\textbf{Question.} I have a two-integrator gm-C resonator for a band-pass filter at 1 GHz. Both capacitors are $C=$ 0.5 pF, both gyrator transconductances are $g_m$, and a conductance $g=g_m/Q$ with $Q=$ 20 damps the band-pass node. With noise factor $\gamma$ for each gyrator transconductor and $\gamma_d$ for the damping conductance, I find the total noise at the band-pass node to be
\begin{equation}
\overline{v_1^2}=\frac{kT}{C}\left(\gamma_d+2\gamma Q\right),
\label{start}
\end{equation}
so that at fixed swing the dynamic range falls as $1/Q$ once $2\gamma Q\gg\gamma_d$. My derivation lets the transconductors respond instantly. Where exactly does that matter, and what does a picosecond of delay do to the result?

\bigskip
\textbf{Answer.} It matters in the power balance of the gyrator. Without delay, the gyrator gives one node the power it takes from the other. With a small delay $\tau$ it feeds net power into the resonator, and the noise in \eqref{start} is multiplied by $1+2Q\omega_0\tau$ to first order, where $\omega_0=g_m/C$. For your filter and an assumed delay of 1 ps, the first-order increase is 25.1 \%. If you raise the damping to restore the original $Q$, most of this increase goes away, as the last section shows.

\subsection*{Where the assumption enters}

Let $v_1$ be the band-pass node voltage and $v_2$ the voltage of the other node. With instant transconductors and the signal source set to zero,
\begin{equation}
C\dot v_1=-g v_1-g_m v_2+i_1,\qquad C\dot v_2=g_m v_1+i_2 .
\end{equation}
The noise currents are white and independent, with one-sided spectral densities $4kT(\gamma g_m+\gamma_d g)$ for $i_1$ and $4kT\gamma g_m$ for $i_2$. Noise from the stage that drives the filter is not counted.

Use the dimensionless time $\theta=\omega_0t$ and $q=1/Q=g/g_m$. A prime means $d/d\theta$. Dividing by $g_m$ gives
\begin{equation}
v_1'=-q v_1-v_2+n_1,\qquad v_2'=v_1+n_2 ,
\end{equation}
with $\langle n_j(\theta)n_j(\theta')\rangle=N_j\,\delta(\theta-\theta')$. A one-sided density $S$ corresponds to the autocorrelation $(S/2)\,\delta(t)$, and $\delta(t)=\omega_0\,\delta(\theta)$, so
\begin{equation}
N_1=\frac{2kT}{C}(\gamma+\gamma_d q),\qquad N_2=\frac{2kT}{C}\gamma .
\label{N}
\end{equation}

White noise of strength $N_j$ adds $N_j$ to the rate of change of $\langle v_j^2\rangle$. In the stationary state both rates vanish:
\begin{equation}
-2q\langle v_1^2\rangle-2\langle v_1v_2\rangle+N_1=0,\qquad
2\langle v_1v_2\rangle+N_2=0 .
\label{balance0}
\end{equation}
Add the two equations. The gyrator terms cancel, and
\begin{equation}
\langle v_1^2\rangle=\frac{N_1+N_2}{2q}=\frac{kT}{C}\left(\gamma_d+2\gamma Q\right).
\end{equation}
This is \eqref{start}. The instant response was used in the cancellation: the same product $v_1v_2$ appears in both equations because each transconductor output follows the present voltage of the opposite node.

\subsection*{Dropping it}

Give each gyrator transconductor one parasitic pole, so that its transfer is $g_m/(1+s\tau)$. Its noise current still enters at the output with the white density used above, and the damping conductance stays instant. Let $a$ and $b$ be the lagged copies of $v_2$ and $v_1$, and let $\varepsilon=\omega_0\tau$. Then
\begin{equation}
\begin{aligned}
v_1'&=-q v_1-a+n_1, & v_2'&=b+n_2,\\
\varepsilon a'&=v_2-a, & \varepsilon b'&=v_1-b .
\end{aligned}
\label{lag}
\end{equation}
The sum of the two power balances is now
\begin{equation}
q\langle v_1^2\rangle=\frac{N_1+N_2}{2}+\langle v_2b\rangle-\langle v_1a\rangle .
\label{balance}
\end{equation}
The last two terms are the net power from the gyrator, in units of $g_m$. They have to be found from the other second moments.

Write $P=\langle v_1^2\rangle$, $M=\langle v_1v_2\rangle$, $X=\langle v_1a\rangle$, $Y=\langle v_2b\rangle$, $A=\langle a^2\rangle$, $B=\langle b^2\rangle$, $K=\langle ab\rangle$ and $u=q\varepsilon$. Setting the rates of $\langle a^2\rangle$ and $\langle b^2\rangle$ to zero gives $\langle v_2a\rangle=A$ and $\langle v_1b\rangle=B$. The rates of $\langle v_1^2\rangle$, $\langle v_2^2\rangle$, $\langle v_1v_2\rangle$, $\langle v_1a\rangle$, $\langle v_2b\rangle$, $\langle v_1b\rangle$ and $\langle ab\rangle$ give, in that order,
\begin{equation}
\begin{aligned}
X&=\tfrac12N_1-qP, & Y&=-\tfrac12N_2, & B&=A+qM,\\
M&=(1+u)X+\varepsilon A, & M&=Y-\varepsilon B, & P&=(1+u)B+\varepsilon K,\\
K&=\tfrac12(X+Y). &&&&
\end{aligned}
\label{moments}
\end{equation}
The tenth condition, from $\langle v_2a\rangle$, fixes $\langle v_2^2\rangle$ and is not needed here.

Now eliminate. From the third and fifth relations, $A=(1+u)B-qY$. Equating the two expressions for $M$ then gives
\begin{equation}
Y-X=\varepsilon\,\frac{2+u}{1+u}\,B .
\label{net}
\end{equation}
Since $B$ is a mean square, the gyrator's net power is positive for every $\varepsilon>0$ at which a stationary state exists. To lowest order $B=P$, and the net power is $2\varepsilon P$. It acts as a negative conductance $-2\varepsilon g_m$ at the band-pass node.

For the full solution, put $B$ from \eqref{net} and $K$ into the expression for $P$:
\begin{equation}
P=\frac{(1+u)^2}{\varepsilon(2+u)}(Y-X)+\frac{\varepsilon}{2}(X+Y).
\end{equation}
The first two relations in \eqref{moments} give $Y-X=qP-\tfrac12(N_1+N_2)$ and $X+Y=\tfrac12(N_1-N_2)-qP$. Solving for $P$ and inserting \eqref{N},
\begin{equation}
\overline{v_1^2}=\frac{kT}{C}\;
\frac{(1+u)^2(2\gamma+\gamma_d q)-\tfrac12\gamma_d u\varepsilon(2+u)}
{q(1+u)^2-\tfrac12\varepsilon(2+u)^2}.
\label{full}
\end{equation}
At $\varepsilon=0$ this returns \eqref{start}. At first order in $\varepsilon$, with $q$ held fixed, the terms in $u$ cancel between numerator and denominator, which leaves
\begin{equation}
\boxed{\;\overline{v_1^2}=\frac{kT}{C}\left(\gamma_d+2\gamma Q\right)
\left[1+2Q\omega_0\tau+O(\tau^2)\right]\;}
\label{first}
\end{equation}
The relative correction contains neither noise factor. The phase lag of one transconductor at resonance is $\omega_0\tau$ to first order. Two of them act in the loop, and the factor $Q$ appears because the resulting negative conductance is compared with the small conductance $g_m/Q$.

\subsection*{When the resonator starts to oscillate}

The natural frequencies $x=s/\omega_0$ of \eqref{lag} satisfy
\begin{equation}
x(x+q)(1+\varepsilon x)^2+1=0 .
\label{poles}
\end{equation}
Put $x=iy$ with $y\neq0$. The imaginary part requires $y^2=q/[\varepsilon(2+u)]$. With this $y^2$, the real part vanishes when the denominator of \eqref{full} does. For $q<1$ that denominator decreases steadily with $\varepsilon$, so it has one zero. Below it all poles lie in the left half-plane and \eqref{full} is the stationary noise. At the zero a pole pair reaches the imaginary axis. To lowest order this happens at $2Q\omega_0\tau=1$.

\subsection*{Numbers for your filter}

The centre frequency and capacitor require $g_m=\omega_0C=$ 3.14 mS. I assume a temperature of 300 K and noise factors $\gamma=$ 1 and $\gamma_d=$ 1. Formula \eqref{start} then gives an rms noise of 583 µV.

With the assumed delay of 1 ps, $\omega_0\tau=$ 0.00628. This is a small phase in radians, but $2Q\omega_0\tau=$ 0.251. The full expression \eqref{full} gives 674 µV rms, a rise of 33.6 \% in mean-square noise. At the same signal swing, the dynamic range drops by 1.26 dB.

Two more assumed delays show how the first-order factor departs from the full one. Both factors multiply the mean-square noise of \eqref{start}:
\begin{equation}
\begin{array}{c|c|c}
\tau\ \text{(ps)} & 1+2Q\omega_0\tau & \text{from \eqref{full}}\\ \hline
0.5 & 1.13 & 1.14\\
1 & 1.25 & 1.34\\
2 & 1.50 & 2.01
\end{array}
\end{equation}
In all three rows the first-order factor is the smaller one. The zero of the denominator, where oscillation begins, lies at $\tau=$ 3.98 ps for this model filter.

\subsection*{Which $Q$ do you hold fixed?}

So far $Q$ has meant the ratio $g_m/g$. The delay also changes the quality factor of the poles. Expanding $(1+\varepsilon x)^{-2}$ in \eqref{poles} for the resonant pair gives
\begin{equation}
x^2+(q-2\varepsilon)x+1+O(\varepsilon^2)=0,
\qquad \frac1{Q_p}=\frac1Q-2\omega_0\tau+O(\tau^2).
\end{equation}
The delayed filter is therefore narrower as well as noisier. Suppose you restore the bandwidth by raising the damping conductance to
\begin{equation}
g=g_m\left(\frac1{Q_p}+2\omega_0\tau\right),
\end{equation}
with $Q_p$ set to the wanted value. Inserting $q=1/Q_p+2\varepsilon$ in \eqref{full} and expanding at fixed $Q_p$ gives
\begin{equation}
\overline{v_1^2}=\frac{kT}{C}\left[2\gamma Q_p+\gamma_d\left(1+2Q_p\omega_0\tau\right)\right]+O(\tau^2).
\label{retuned}
\end{equation}
The gyrator part is back at its original value. The remaining correction is the noise of the extra damping conductance.

For $Q_p=$ 20 and a delay of 1 ps, the damping conductance has to rise from 157 to 197 µS. To first order in the delay, the mean-square noise then exceeds \eqref{start} by 0.613 \%, compared with 33.6 \% from the full expression \eqref{full} without retuning.

The plot below shows the mean-square noise relative to \eqref{start} against the delay, for a centre frequency of 1 GHz, $\gamma=$ 1 and $\gamma_d=$ 1, with either $g_m/g=$ 20 held fixed or $g$ raised as above for $Q_p=$ 20. With $g$ fixed, the full result climbs ever more steeply above the first-order line as the delay approaches the onset of oscillation at 3.98 ps, which lies beyond the plotted range. With $g$ raised, the noise stays almost flat.

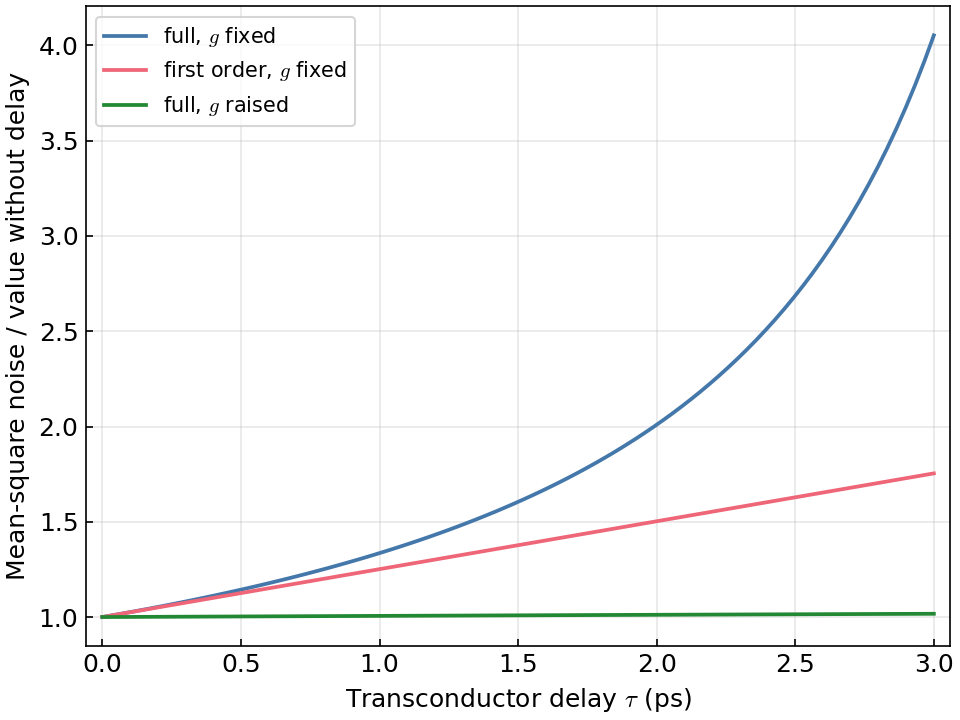

So your formula keeps its gyrator term to first order in the delay if $Q$ is read as the quality factor of the actual poles. If $Q$ is read as $g_m/g$, the whole expression needs the factor in \eqref{first}.